# The Perrin equation for an isotropic rotor: margin comments

**1. What is assumed.** The aim is to relate the steady-state fluorescence anisotropy to the excited-state lifetime and the rate of rotation. The result holds under five premises.

- **(a) Molecules.** They are identical, rigid, independent and randomly oriented before excitation. Absorption and emission are electric-dipole transitions along unit vectors $\mathbf m$ and $\mathbf e$, which are fixed in the molecule and enclose an angle $\beta$. The act of excitation does not turn the molecule. There is no energy transfer, reabsorption or scattering.
- **(b) Light.** The exciting light travels along $x$, is polarised along $z$, and is weak enough for the response to be linear in its intensity. Emission is observed along $y$, with equal sensitivity for polarisation along $z$ (signal $I_\parallel$) and along $x$ (signal $I_\perp$).
- **(c) Decay.** The excited state has a single lifetime $\tau$. Its radiative and nonradiative rates are constant and independent of orientation and rotation.
- **(d) Rotation.** In a short time $\delta t$ a molecule turns through a small rotation vector $\delta\boldsymbol\phi$. Successive rotations are independent and Gaussian, with zero mean and $\langle\delta\phi_i\,\delta\phi_j\rangle=2D\,\delta_{ij}\,\delta t$. This defines an isotropic rotor and its rotational diffusion coefficient $D$.
- **(e) Friction.** The molecule is a sphere of radius $a$ in an unbounded, incompressible Newtonian liquid of viscosity $\eta$, in equilibrium at temperature $T$. Inertia is omitted, and the liquid sticks to the surface.

Premise (e) is first used in comment 8. Below, $P_2(u)=(3u^2-1)/2$ is the second Legendre polynomial and $k_B$ is the Boltzmann constant.

**2. Why the perpendicular signal is counted twice.** The anisotropy is defined by

$$r=\frac{I_\parallel-I_\perp}{I_\parallel+2I_\perp}.$$

A dipole radiates through an analyser in proportion to its squared projection on the analyser axis. With $N$ excited molecules and $u=e_z$, the signals are $I_\parallel=CN\langle u^2\rangle$ and $I_\perp=CN\langle e_x^2\rangle$. Here $C$ is a constant and the brackets average over the excited molecules.

Neither the excitation nor the rotation singles out a direction perpendicular to $z$, so $\langle e_x^2\rangle=\langle e_y^2\rangle$. Since $\mathbf e$ has unit length, each equals $(1-\langle u^2\rangle)/2$. Therefore

$$I_\parallel+2I_\perp=CN,\qquad r=\frac{3\langle u^2\rangle-1}{2}=\langle P_2(u)\rangle. \tag{1}$$

The second $I_\perp$ stands for the unobserved $y$ component. With it, the denominator measures population and the ratio measures alignment.

**3. Where the initial anisotropy comes from.** Let a short pulse arrive at $t=0$, and put $w=m_z$. For random orientations $w$ is uniform on $[-1,1]$. The absorption probability is proportional to $w^2$, so the excited molecules have the normalised density $\tfrac32w^2$, and

$$\langle P_2(w)\rangle=\int_{-1}^{1}\tfrac32w^2\,\frac{3w^2-1}{2}\,dw=\frac{9}{10}-\frac12=\frac25.$$

Equation (1) needs the alignment of $\mathbf e$, which lies on a cone of half-angle $\beta$ around $\mathbf m$. If $\psi$ is its azimuth on that cone,

$$u=w\cos\beta+\sqrt{1-w^2}\,\sin\beta\cos\psi .$$

Absorption does not depend on $\psi$, which therefore remains uniform. The averages of $\cos\psi$ and $\cos^2\psi$ are $0$ and $\tfrac12$, so the average of $u^2$ over the cone is $w^2\cos^2\beta+\tfrac12(1-w^2)\sin^2\beta$. Inserted in $P_2(u)$, this factorises as $P_2(w)\,P_2(\cos\beta)$. Averaging over $w$ then gives

$$r_0=\tfrac25P_2(\cos\beta)=\frac{3\cos^2\beta-1}{5}. \tag{2}$$

Thus $r_0$ runs from $2/5$ for parallel dipoles to $-1/5$ for perpendicular ones. Wherever an anisotropy appears as a divisor below, $r_0\neq0$ is assumed.

**4. Why the rate is $6D$.** Squares of $\delta\boldsymbol\phi$ are of order $\delta t$, so the rotation of $\mathbf e$ must be expanded to second order:

$$\delta\mathbf e=\delta\boldsymbol\phi\times\mathbf e+\tfrac12\,\delta\boldsymbol\phi\times(\delta\boldsymbol\phi\times\mathbf e).$$

Average over the step at fixed $\mathbf e$, and denote this average by $\mathrm E$. The first term gives zero. The double cross product equals $\delta\boldsymbol\phi\,(\delta\boldsymbol\phi\cdot\mathbf e)-\mathbf e\,|\delta\boldsymbol\phi|^2$, whose mean by (d) is $(2-6)D\,\delta t\,\mathbf e$. The first-order change of $u$ is $\delta\phi_x e_y-\delta\phi_y e_x$, which fixes its mean square. To order $\delta t$,

$$\mathrm E[\delta u]=-2Du\,\delta t,\qquad \mathrm E[(\delta u)^2]=2D(1-u^2)\,\delta t .$$

For a smooth function $f(u)$, Taylor expansion now gives

$$\frac{\mathrm E[\delta f]}{\delta t}=D\left[(1-u^2)f''-2uf'\right].$$

The bracket is the Laplacian on the unit sphere for an axially symmetric function. For $f=P_2$ we have $f'=3u$ and $f''=3$, so

$$\frac{\mathrm E[\delta P_2]}{\delta t}=D(3-9u^2)=-6D\,P_2(u). \tag{3}$$

The 6 is the value of $l(l+1)$ in Legendre's equation for $l=2$. That rank appears because intensities are quadratic in the dipole. The position of $\mathbf e$ within the molecule never entered (3), so $\beta$ affects the amplitude $r_0$ and leaves the rate unchanged.

**5. Why the lifetime drops out of $r(t)$.** Let $M=Nr$ be the sum of $P_2(u)$ over all excited molecules. By (1), $I_\parallel-I_\perp=CM$. In a time $\delta t$, premise (c) removes the fraction $\delta t/\tau$ of the molecules at every orientation, and so reduces $N$ and $M$ in the same proportion. Rotation conserves $N$ and changes $M$ according to (3). Hence

$$\frac{dN}{dt}=-\frac N\tau,\qquad \frac{dM}{dt}=-\left(\frac1\tau+6D\right)M. \tag{4}$$

With $M(0)=r_0N(0)$, the quotient of the two solutions is

$$r(t)=r_0\,e^{-6Dt}=r_0\,e^{-t/\theta},\qquad \theta\equiv\frac1{6D}. \tag{5}$$

This defines the rotational correlation time $\theta$. The factor $e^{-t/\tau}$ cancels because the decay does not select among orientations.

**6. Which average a steady measurement takes.** By linearity, constant illumination acts as a sequence of weak pulses. Each steady signal is therefore proportional to the time integral of its pulse response. The ratio is formed after these integrations, so the steady anisotropy $\bar r$ is the average of $r(t)$ weighted by the total emission:

$$\bar r=\frac{\int_0^\infty (I_\parallel-I_\perp)\,dt}{\int_0^\infty (I_\parallel+2I_\perp)\,dt}=\frac{\int_0^\infty e^{-t/\tau}\,r_0e^{-t/\theta}\,dt}{\int_0^\infty e^{-t/\tau}\,dt}=\frac{r_0}{\tau}\,\frac{1}{1/\tau+1/\theta}.$$

Rearranging gives the **Perrin equation**,

$$\boxed{\frac{r_0}{\bar r}=1+\frac\tau\theta=1+6D\tau} \tag{6}$$

The same result follows from a balance of rates. Excitation of $G$ molecules per unit time adds the sources $G$ and $Gr_0$ to the two equations (4). Their stationary solutions are $N=G\tau$ and $M=Gr_0/(1/\tau+6D)$, and $M/N$ reproduces (6).

Evaluating (5) at the mean emission time $\tau$ would give the fraction $e^{-\tau/\theta}$ instead. Since $e^{x}>1+x$ for $x>0$, that shortcut underestimates the surviving fraction $\bar r/r_0$.

**7. Why a factor 3 appears in another form.** The choice $f=u$ in comment 4 shows that a mean dipole direction relaxes at the rate $2D$, with the time constant $\rho=1/(2D)=3\theta$.

The definition of $r$ gives $I_\parallel/I_\perp=(1+2r)/(1-r)$. The degree of polarisation $p=(I_\parallel-I_\perp)/(I_\parallel+I_\perp)$ is then $3r/(2+r)$, so that $1/p-1/3=2/(3r)$. With $\bar p$ and $p_0$ corresponding to $\bar r$ and $r_0$, equation (6) becomes

$$\frac1{\bar p}-\frac13=\left(\frac1{p_0}-\frac13\right)\left(1+\frac{3\tau}{\rho}\right).$$

**8. Where the friction coefficient comes from.** Let the sphere turn with angular velocity $\boldsymbol\omega$. At position $\mathbf x$, a distance $s$ from its centre, consider the flow

$$\mathbf v=\frac{a^3}{s^3}\,\boldsymbol\omega\times\mathbf x .$$

It has no divergence. Its Cartesian components are harmonic, because $\mathbf x/s^3=-\nabla(1/s)$. It therefore solves the Stokes equations at constant pressure. It vanishes at infinity and equals the surface velocity at $s=a$, as the stick condition requires.

With $\chi$ the polar angle measured from $\boldsymbol\omega$, the azimuthal velocity is $v=\omega a^3\sin\chi/s^2$. The shear stress at the surface is

$$\sigma=\eta\,s\,\frac{\partial}{\partial s}\left(\frac vs\right)\bigg|_{s=a}=-3\eta\omega\sin\chi .$$

Multiplying by the lever arm $a\sin\chi$ and integrating over the surface gives the torque

$$\int_0^\pi\sigma\,a\sin\chi\;2\pi a^2\sin\chi\,d\chi=-6\pi\eta a^3\omega\cdot\frac43=-8\pi\eta a^3\omega .$$

The friction coefficient, which is the opposing torque per unit angular velocity, is thus $\zeta=8\pi\eta a^3=6\eta V$. Here $V=4\pi a^3/3$ is the volume enclosed by the surface to which the liquid sticks.

**9. How friction fixes $D$.** Apply a test potential $U(\gamma)$, where $\gamma$ is the angle between $\mathbf e$ and $z$. Its torque produces the angular drift velocity $-U'/\zeta$. For a probability $n$ per unit solid angle, diffusion and drift together give the flux

$$j=-D\,\frac{\partial n}{\partial\gamma}-\frac{U'}{\zeta}\,n .$$

In equilibrium $n\propto e^{-U/k_BT}$, and the flux becomes $j=nU'\,(D/k_BT-1/\zeta)$. It must vanish for any $U$, which yields the Einstein relation $D=k_BT/\zeta$. Consequently

$$D=\frac{k_BT}{6\eta V},\qquad \theta=\frac{\eta V}{k_BT}. \tag{7}$$

The 6 from the Legendre eigenvalue cancels the 6 from the friction of a sticking sphere, which is why $\theta$ carries no numerical factor.

**10. What a Perrin plot determines.** Combining (6) and (7),

$$\frac1{\bar r}=\frac1{r_0}+\frac{k_B\tau}{r_0V}\,\frac T\eta . \tag{8}$$

If $\tau$, $V$ and $\beta$ stay constant across a series of solvents, $1/\bar r$ is linear in $T/\eta$. The intercept is $1/r_0$, and the slope divided by the intercept is $k_B\tau/V$. The line thus fixes the ratio $\tau/V$, and extracting $V$ requires a separate value of $\tau$. The anisotropy is half of $r_0$ when $\theta=\tau$, that is, at the viscosity

$$\eta_{1/2}=\frac{k_BT\tau}{V}.$$

**11. Numerical illustration.** A model dye stands in for fluorescein, and five Newtonian liquids stand in for glycerol–water mixtures of different composition, all at 300 K. The dye has an assumed lifetime of 4 ns, an assumed radius of 0.5 nm and an assumed angle $\beta$ of 0.2 rad, the same in every liquid. The five viscosities are also assumed, so the results belong to the model.

The volume is 0.524 nm³, and (2) gives an initial anisotropy of 0.376. Equations (7) and (6) then give:

| Assumed $\eta$ (Pa s) | $\theta$ (ns) | $\tau/\theta$ | $\bar r$ | Steady $I_\parallel/I_\perp$ |
|---|---|---|---|---|
| 0.001 | 0.126 | 31.6 | 0.0115 | 1.03 |
| 0.01 | 1.26 | 3.16 | 0.0904 | 1.30 |
| 0.03 | 3.79 | 1.05 | 0.183 | 1.67 |
| 0.1 | 12.6 | 0.316 | 0.286 | 2.20 |
| 1 | 126 | 0.0316 | 0.365 | 2.72 |

In the least viscous liquid the correlation time is shorter than the lifetime, and the emission retains 3.06 % of the initial anisotropy. In the most viscous liquid it is longer than the lifetime, and 96.9 % is retained. The two times are equal at a viscosity of 0.0316 Pa s, where the steady anisotropy is 0.188.

The steady anisotropy climbs from nearly zero towards $r_0$ as the viscosity grows, and passes half of $r_0$ at $\eta_{1/2}$. The figure shows (6) against $\eta$ on a logarithmic axis, for $T$ = 300 K, $\tau$ = 4 ns, $a$ = 0.5 nm and $\beta$ = 0.2 rad, with the five model liquids as points. The shortcut $r_0e^{-\tau/\theta}$ of comment 6 lies below the Perrin curve throughout, and is a good approximation only where $\theta\gg\tau$.

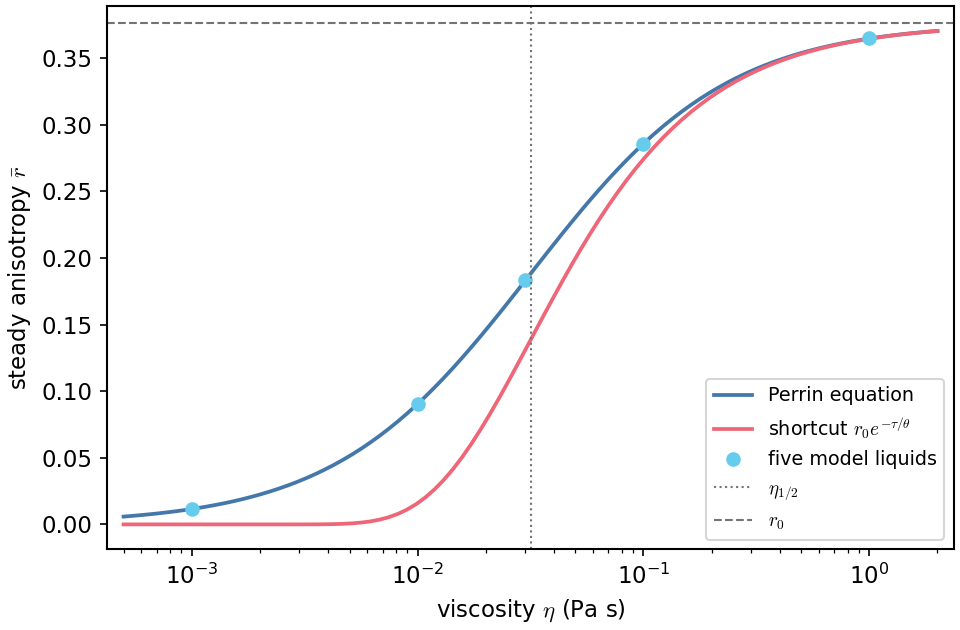

